# Bending stiffness of a wafer from its sag between chuck pins

## Problem

A model SiC wafer of thickness $h=$ 350 µm lies on a large square array of pins with pitch $s=$ 4 mm. A uniform pressure $p$ presses it onto the pins. Heights are read at two kinds of points, far from the wafer edge:

- C: the center of a cell, equally far from four pins;
- M: the midpoint between two neighboring pins.

The table lists the descents $z_C$ and $z_M$ towards the chuck, relative to the state at $p=0$. The values are made for this exercise and rounded to a tenth of a nanometer.

| $p$ (kPa) | $z_C$ (nm) | $z_M$ (nm) |
|---|---|---|
| 10 | 13.2 | 10.5 |
| 20 | 25.7 | 21.8 |
| 30 | 38.6 | 32.0 |
| 40 | 52.1 | 42.5 |
| 50 | 64.8 | 53.7 |

The pins are rigid and their tips stay in one plane, but the chuck body yields. The plane of the tips therefore descends by $bp$, with $b$ unknown.

**Wanted:** the bending stiffness $D$ of the wafer, the chuck compliance $b$, and their errors.

**Assumed errors** (standard deviations, mutually independent):

- each listed descent: $\sigma=$ 0.3 nm, rounding included;
- pitch: $\sigma_s=$ 0.01 mm;
- thickness: $\sigma_h=$ 2 µm;
- a common scale factor of the pressure gauge: $\sigma_g=$ 0.5 percent.

## Premises of the plate model

- The wafer is a thin, isotropic, linear Kirchhoff plate without membrane tension.
- Pins are points. They exert normal forces and no moments.
- The wafer touches every pin, at $p=0$ as well as under load.
- The change of shape under load repeats from cell to cell.

By linearity, the wafer's weight and its initial shape drop out of the differences in the table.

Let $w(\mathbf r)$ be the descent caused by $p$, positive towards the chuck. Force balance on one cell gives each pin the load $ps^2$. At the top pressure this is 0.800 N. Hence

$$D\nabla^4 w = p-ps^2\sum_{\mathbf R}\delta(\mathbf r-\mathbf R),$$

where $\mathbf R$ runs over the pins and one pin sits at the origin.

## Sag as a lattice sum

Use wave vectors $\mathbf k=(2\pi/s)(m,n)$ with integers $m,n$. Poisson's formula reads

$$s^2\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)=\sum_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}.$$

The term $\mathbf k=0$ cancels the uniform pressure. For every other term, $Dk^4w_{\mathbf k}=-p$. Relative to the pins,

$$w(\mathbf r)-w(0)=\frac{ps^4}{16\pi^4D}\sum_{(m,n)\neq(0,0)}\frac{1-\cos(\mathbf k\cdot\mathbf r)}{(m^2+n^2)^2}.$$

At C, $\cos(\mathbf k\cdot\mathbf r)=(-1)^{m+n}$. At M, it is $(-1)^m$. Three sums are needed, each without the origin:

$$A=\sum\frac{1}{(m^2+n^2)^2},\quad B=\sum\frac{(-1)^{m+n}}{(m^2+n^2)^2},\quad C_1=\sum\frac{(-1)^m}{(m^2+n^2)^2}.$$

They converge absolutely, so terms may be regrouped.

**Sum $A$.** Let $r(N)$ be the number of integer pairs with $m^2+n^2=N$. Jacobi's two-square theorem states $r(N)=4\sum_{d|N}\chi(d)$, with $\chi(d)=1$ for $d=1,5,9,\dots$, $\chi(d)=-1$ for $d=3,7,11,\dots$, and $\chi(d)=0$ for even $d$. Writing $N=de$,

$$A=4\sum_{d\ge1}\frac{\chi(d)}{d^2}\sum_{e\ge1}\frac1{e^2}=4G\,\frac{\pi^2}{6}=\frac{2\pi^2G}{3},$$

$$G=\sum_{j=0}^{\infty}\frac{(-1)^j}{(2j+1)^2}.$$

$G$ is Catalan's constant, 0.91597.

**Sum $B$.** The map $(m,n)\to(m+n,m-n)$ pairs the solutions for $N$ with those for $2N$, so $r(2N)=r(N)$. Even $N$ therefore contribute $A/4$ to $A$. Since $(-1)^{m+n}=(-1)^{m^2+n^2}$, even $N$ count positively in $B$ and odd $N$ negatively:

$$B=\frac{A}{4}-\frac{3}{4}\,A=-\frac{A}{2}.$$

**Sum $C_1$.** The factor $\tfrac14[1+(-1)^m][1+(-1)^n]$ selects pairs with both integers even. These pairs sum to $A/16$. Exchange of $m$ and $n$ leaves $C_1$ unchanged, so

$$\frac{A+2C_1+B}{4}=\frac A{16}\quad\Rightarrow\quad C_1=-\frac A8.$$

**Result.** At C the sum is $A-B=\tfrac{3}{2}\,A=\pi^2G$. At M it is $A-C_1=\tfrac{9}{8}\,A=\tfrac34\pi^2G$. Thus

$$\boxed{w_C=\frac{G\,p\,s^4}{16\pi^2D}},\qquad w_M=\frac34\,w_C .$$

The ratio $\tfrac34$ contains neither $D$, $s$ nor $p$. This makes the inversion possible without a reading above a pin.

The shape is symmetric under inversion about C and about M. Its slope vanishes at both points, so a small lateral offset of the probe that is the same at $p=0$ and under load enters the descents in second order.

## Inversion

Define the sag per pressure, $\kappa=w_C/p$. The model for the readings is

$$z_C=(b+\kappa)p,\qquad z_M=\left(b+\tfrac34\kappa\right)p.$$

The two slopes $S_C=b+\kappa$ and $S_M=b+\tfrac34\kappa$ determine $(b,\kappa)$ one-to-one. With equal errors on all readings, least squares then splits into two independent fits of lines through the origin:

$$S_C=\frac{\sum_i p_iz_{C,i}}{P},\qquad S_M=\frac{\sum_i p_iz_{M,i}}{P},\qquad P=\sum_i p_i^2.$$

Solving for the parameters,

$$\kappa=4(S_C-S_M),\qquad b=4S_M-3S_C,\qquad D=\frac{Gs^4}{16\pi^2\kappa}.$$

Numbers:

- $S_C=$ 1.296 nm/kPa and $S_M=$ 1.070 nm/kPa;
- $\kappa=$ 0.903 nm/kPa;
- $b=$ 0.393 nm/kPa;
- $D=$ 1.64 N m.

At 50 kPa the cell center sags by 45.2 nm relative to the pins. The remaining 19.6 nm of its descent is chuck settlement.

The descent towards the chuck is plotted against pressure for the wafer of thickness $h=$ 350 µm on pins of pitch $s=$ 4 mm, with the readings at C and M, their fitted lines, and the inferred settlement $bp$ of the pin tips. The vertical distance from the settlement line to the line for C is the sag $\kappa p$, and the line for M lies three quarters of the way up.

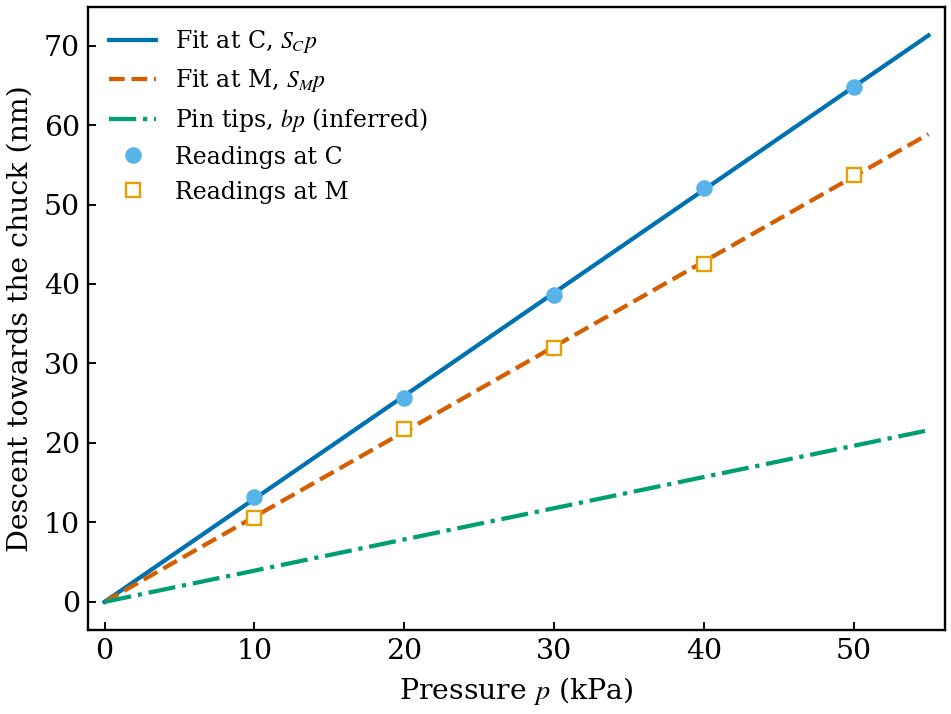

The plane-strain modulus $E'=E/(1-\nu^2)$, with Young's modulus $E$ and Poisson ratio $\nu$, follows from $D=E'h^3/12$:

$$E'=\frac{12D}{h^3}=\frac{3Gs^4}{4\pi^2\kappa h^3}.$$

This gives $E'=$ 460 GPa. The value belongs to the model wafer behind the made-up readings. The sag fixes $E'$, not $E$ and $\nu$ separately.

## How reading errors carry through

Each slope is a weighted sum of readings with weights $p_i/P$. Its variance is $\sigma^2\sum_i p_i^2/P^2$, so

$$\sigma_S=\frac{\sigma}{\sqrt P}.$$

The errors of $S_C$ and $S_M$ are independent. Therefore

$$\sigma_\kappa^2=(16+16)\sigma_S^2=32\,\sigma_S^2,\qquad \sigma_b^2=(16+9)\sigma_S^2=25\,\sigma_S^2,$$

$$\operatorname{cov}(b,\kappa)=(-12-16)\sigma_S^2=-28\,\sigma_S^2.$$

Numbers:

- $\sigma_S=$ 0.00405 nm/kPa;
- $\sigma_\kappa=$ 0.0229 nm/kPa, or 2.53 percent of $\kappa$;
- $\sigma_b=$ 0.0202 nm/kPa;
- correlation coefficient of $b$ and $\kappa$: −0.990.

The sum $b+\kappa$ has variance $(25+32-56)\sigma_S^2=\sigma_S^2$. The total descent is thus known much better than its division into settlement and sag.

**Errors common to both points.** Let the height reference drift by $e_i$ at pressure $p_i$, equally at C and M. Both slopes shift by $\sum_i p_ie_i/P$. The shift cancels in $\kappa$ and passes into $b$ with factor $4-3=1$. Such drift leaves $D$ unchanged.

## Errors of $D$ and $E'$

Let the true pressure be $g$ times the gauge reading, with $g=1$ the best estimate. The true sag per pressure is $\kappa/g$, hence

$$D=\frac{G\,g\,s^4}{16\pi^2\kappa}.$$

Taking logarithmic differentials, to first order in the errors,

$$\frac{\delta D}{D}=\frac{\delta g}{g}+4\frac{\delta s}{s}-\frac{\delta\kappa}{\kappa},\qquad \frac{\delta E'}{E'}=\frac{\delta D}{D}-3\frac{\delta h}{h}.$$

For independent errors,

$$\left(\frac{\sigma_D}{D}\right)^2=\sigma_g^2+\left(\frac{4\sigma_s}{s}\right)^2+\left(\frac{\sigma_\kappa}{\kappa}\right)^2,$$

$$\left(\frac{\sigma_{E'}}{E'}\right)^2=\left(\frac{\sigma_D}{D}\right)^2+\left(\frac{3\sigma_h}{h}\right)^2.$$

| Source | Contribution to the relative error (percent) | Enters |
|---|---|---|
| height readings | 2.53 | $D$, $E'$ |
| pitch | 1 | $D$, $E'$ |
| gauge scale | 0.5 | $D$, $E'$ |
| thickness | 1.71 | $E'$ |

Result:

$$D=(1.64\pm 0.05)\ \text{N m},\qquad E'=(460\pm 15)\ \text{GPa}.$$

The height readings contribute more variance to $E'$ than the other three sources together.

## Test of the fit

The residual sum is

$$X^2=\frac1{\sigma^2}\sum_i\left[(z_{C,i}-S_Cp_i)^2+(z_{M,i}-S_Mp_i)^2\right].$$

Ten readings and two fitted parameters give an expected value of 8. For Gaussian errors the standard deviation is $\sqrt{2\cdot8}=4$. The data give $X^2=$ 6.6, within one standard deviation of the expected value.

This tests proportionality to pressure. It doesn't test the ratio $\tfrac34$, because any two slopes are reproduced by some pair $(b,\kappa)$.

## Value of a third point

Add readings above a pin, with the same pressures and the same $\sigma$. The model slope there is $S_P=b$. The three slopes are $b+f\kappa$ with $f=0,\tfrac34,1$. A straight-line fit in $f$ gives

$$\kappa=\frac{2}{13}\left(5S_C+2S_M-7S_P\right),\qquad \sigma_\kappa^2=\frac{4(25+4+49)}{169}\sigma_S^2=\frac{24}{13}\sigma_S^2.$$

The error of $\kappa$ falls by the factor $\sqrt{32\cdot13/24}=$ 4.16. The third slope also tests the plate shape, since the model requires

$$S_P-4S_M+3S_C=0.$$

The left side has standard deviation $\sqrt{1+16+9}\,\sigma_S=$ 0.0206 nm/kPa. A deviation of several standard deviations speaks against the premises or the assumed errors.

## Pitch for a prescribed sag

Let the same wafer be allowed a sag of $w_0=$ 10 nm at a gauge reading of $p=$ 50 kPa. Since $w_C\propto s^4$ at fixed $D$ and $p$, the largest pitch is

$$s_0=s\left(\frac{w_0}{\kappa p}\right)^{1/4}.$$

The gauge factor $g$ cancels if the same gauge is used. The first-order error is

$$\frac{\sigma_{s_0}}{s_0}=\sqrt{\left(\frac{\sigma_s}{s}\right)^2+\left(\frac{\sigma_\kappa}{4\kappa}\right)^2}.$$

The inferred parameters give $s_0=(2.74\pm 0.02)$ mm. The fourth root reduces the relative error of $\kappa$ to a quarter.